Dear colleague,

You asked for the mean radial momentum of an electron bound to a shallow donor, and for the mean of its square. Both numbers exist, although no self-adjoint operator stands behind the first. The problem below shows how these statements fit together.

## Problem

An electron is bound to a donor in a doped semiconductor. The model is hydrogenic, with an isotropic effective mass $m=$ 0.2 $m_e$ (assumed) and a relative permittivity $\varepsilon=$ 12 (assumed). The donor is a fixed point charge $+e$, and the electron is in the 1s envelope state

$$\psi(r)=\frac{e^{-r/a}}{\sqrt{\pi a^3}},\qquad a=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{m e^2}.$$

The radial momentum expression is $p_r=-i\hbar\left(\frac{d}{dr}+\frac1r\right)$. An observable means a self-adjoint operator.

1. Show that $p_r$ defines no observable.
2. Find $\langle p_r\rangle$, $\langle p_r^2\rangle$ and the mean kinetic energy.
3. Shift the reduced radial function inward by $d=$ 2 nm and discard what would pass $r=0$. How much probability is lost?

Repeat part 2 for a hydrogen atom with a fixed nucleus, where $m=m_e$ and $\varepsilon=1$.

## Solution

### 1. Why there is no observable

**Reduction to the half-line.** For spherically symmetric states put $u(r)=\sqrt{4\pi}\,r\,\psi(r)$. Then $\int_0^\infty|u|^2dr=\int|\psi|^2d^3r$, so the map is unitary onto $L^2(0,\infty)$. Since $p_r\psi=-i\hbar\,\frac1r\frac{d(r\psi)}{dr}$, the radial momentum becomes $-i\hbar\,d/dr$ acting on $u$.

**Two domains.** Let $Q=-i\hbar\,d/dr$ act on all locally absolutely continuous $u$ with $u$ and $u'$ in $L^2(0,\infty)$. Such functions vanish at infinity. Let $P$ be the restriction of $Q$ to functions with $u(0)=0$. With the inner product linear in its second entry, integration by parts gives

$$(v,Qu)-(Qv,u)=-i\hbar\,\big[\bar v u\big]_0^\infty=i\hbar\,\overline{v(0)}\,u(0).$$

Thus $P$ is symmetric. Its adjoint is $P^*=Q$: testing against smooth functions supported away from $0$ and $\infty$ shows that $P^*$ acts as a weak derivative, and the boundary term vanishes for every $v$ in the domain of $Q$ when $u(0)=0$.

**The contradiction.** Suppose that $A$ is self-adjoint and acts as $-i\hbar\,d/dr$ on those smooth test functions. The same test shows that $A$ is a restriction of $Q$. Symmetry of $A$, with $v=u$ in the identity above, forces $u(0)=0$ throughout its domain. Now take $v=e^{-r/\lambda}$ with a length $\lambda>0$. The boundary term vanishes, so $(v,Au)=(Qv,u)$ for every $u$ in the domain of $A$. Hence $v$ belongs to the domain of $A^*=A$. But $v(0)=1$, a contradiction.

**Deficiency indices.** Let $n_\pm$ be the dimension of the solution space of $P^*v=\pm i(\hbar/\lambda)v$. The equations give

$$v_+\propto e^{-r/\lambda},\qquad v_-\propto e^{+r/\lambda}.$$

The first is square-integrable and the second is not, so $(n_+,n_-)=(1,0)$. By von Neumann's theorem, self-adjoint extensions require equal indices. If all angular functions are admitted, each $e^{-r/\lambda}Y_{lm}$ counts towards $n_+$ and nothing counts towards $n_-$. The indices are then $(\infty,0)$, and the conclusion stands.

### 2. The two means

**The state.** The reduced function is $u=2a^{-3/2}\,r\,e^{-r/a}$. It satisfies

$$-\frac{\hbar^2}{2m}u''=\left(\frac{\hbar^2}{mar}-\frac{\hbar^2}{2ma^2}\right)u .$$

The given $a$ makes the first term cancel the Coulomb energy $-e^2/(4\pi\varepsilon_0\varepsilon r)$, leaving the energy $E=-\hbar^2/(2ma^2)$.

**First mean.** Since $u(0)=0$, the state lies in the domain of $P$, and

$$\langle p_r\rangle=(u,Pu)=-i\hbar\int_0^\infty u u'\,dr=-\frac{i\hbar}{2}\big[u^2\big]_0^\infty=0 .$$

This is the expectation value of a symmetric operator, and carries the unit kg m/s.

**What the square means.** Here a domain matters. We have

$$Pu=-2i\hbar a^{-3/2}\left(1-\frac ra\right)e^{-r/a},$$

which does not vanish at $r=0$. So $Pu$ is outside the domain of $P$, and the literal product $P\,P$ cannot act on the 1s state. The adjoint can act on $Pu$, because $P^*$ imposes no boundary condition. We therefore read $p_r^2$ as $P^*P$, which acts as $-\hbar^2d^2/dr^2$ with the single boundary condition $u(0)=0$.

This operator is self-adjoint by von Neumann's theorem on $P^*P$, which requires $P$ to be densely defined and closed. The test functions are dense. For closedness, integrate $(|u|^2)'$ and use the Cauchy–Schwarz inequality:

$$|u(0)|^2\le 2\,\|u\|\,\|u'\| .$$

Hence the condition $u(0)=0$ survives when $u$ and $u'$ both converge in $L^2$. Dividing by $2m$ gives the kinetic energy operator for spherically symmetric states, because $\nabla^2\psi=\frac1r(r\psi)''$ for $r>0$.

**Second mean.** With $x=r/a$,

$$\langle p_r^2\rangle=\|Pu\|^2=\frac{4\hbar^2}{a^2}\int_0^\infty(1-x)^2e^{-2x}dx
=\frac{4\hbar^2}{a^2}\left(\frac12-\frac12+\frac14\right)=\frac{\hbar^2}{a^2}.$$

The mean kinetic energy is $\langle K\rangle=\hbar^2/(2ma^2)$.

**Numbers.** For hydrogen the length is $a_{\rm H}=$ 0.0529 nm. The donor length follows by scaling:

$a=a_{\rm H}\,\varepsilon\,m_e/m=$ (0.0529 nm × 12) / 0.2 = 3.18 nm.

With $\hbar=$ 1.05 × 10⁻³⁴ J s, the root-mean-square radial momentum of the donor electron is

$\hbar/a=$ (1.05 × 10⁻³⁴ J s) / (3.18 × 10⁻⁹ m) = 3.32 × 10⁻²⁶ kg m/s.

Squaring it gives the donor's $\langle p_r^2\rangle$, and dividing that by $2m$ gives its $\langle K\rangle$. The hydrogen values follow in the same way from $\hbar/a_{\rm H}$ and $m_e$, and the zeros are the first mean:

| Quantity | Model donor | Hydrogen atom |
|---|---:|---:|
| $\langle p_r\rangle$ | 0 kg m/s | 0 kg m/s |
| $\langle p_r^2\rangle$ | 1.10 × 10⁻⁵¹ kg² m²/s² | 3.97 × 10⁻⁴⁸ kg² m²/s² |
| $\sqrt{\langle p_r^2\rangle}$ | 3.32 × 10⁻²⁶ kg m/s | 1.99 × 10⁻²⁴ kg m/s |
| $\langle K\rangle$ | 18.9 meV | 13.6 eV |

**Energy check.** Since $\langle 1/r\rangle=1/a$, the mean potential energy of the donor electron is $-e^2/(4\pi\varepsilon_0\varepsilon a)=$ −37.8 meV. Adding $\langle K\rangle$ gives −18.9 meV, which equals $E$.

### 3. The missing inverse shift

For $d\ge0$ define the outward shift

$$(T_du)(r)=\begin{cases}u(r-d),&r>d,\\0,&0<r<d.\end{cases}$$

It preserves the norm, and for $u$ in the domain of $P$ its derivative at $d=0$ is $-u'=-(i/\hbar)Pu$. So $P$ generates a semigroup of isometries. For $d>0$, each shifted function vanishes on $(0,d)$, so $T_d$ does not reach the whole space and is not unitary.

The inward shift is the adjoint, $(T_d^*u)(r)=u(r+d)$. It discards the part of $u$ between $0$ and $d$. For the 1s state the lost probability is

$$L=\int_0^d u^2dr=1-e^{-2d/a}\left(1+\frac{2d}{a}+\frac{2d^2}{a^2}\right).$$

With $d/a=$ (2 nm) / (3.18 nm) = 0.630, this gives $L=$ 13.4 %. A self-adjoint radial momentum would generate unitary shifts in both directions, with no loss. The kinetic energy needs no such shifts: it rests on the self-adjoint operator $P^*P/2m$, whose mean in your donor state is 18.9 meV.

The plot below shows the radial probability density $|u|^2$ of the donor's 1s state, with $a=$ 3.18 nm, before and after a shift by $d=$ 2 nm in either direction. The outward shift keeps the whole curve and leaves the interval $(0,d)$ empty. The inward shift cuts off the part of the original curve to the left of the line $r=d$, and the area under that part is the lost probability $L$.

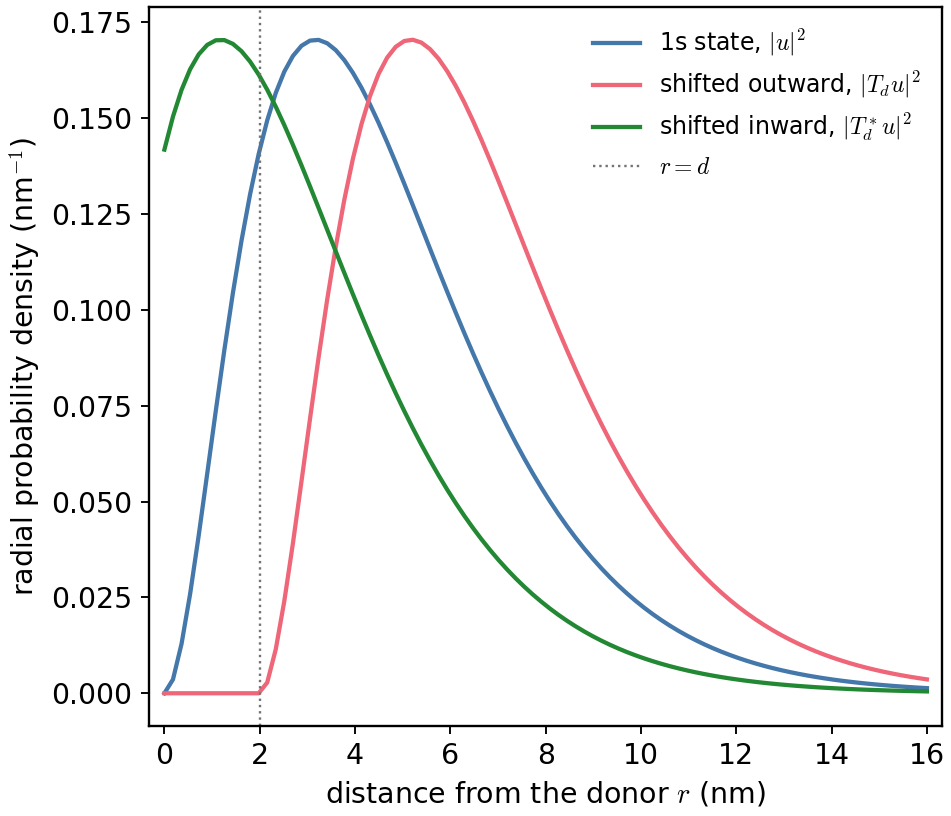

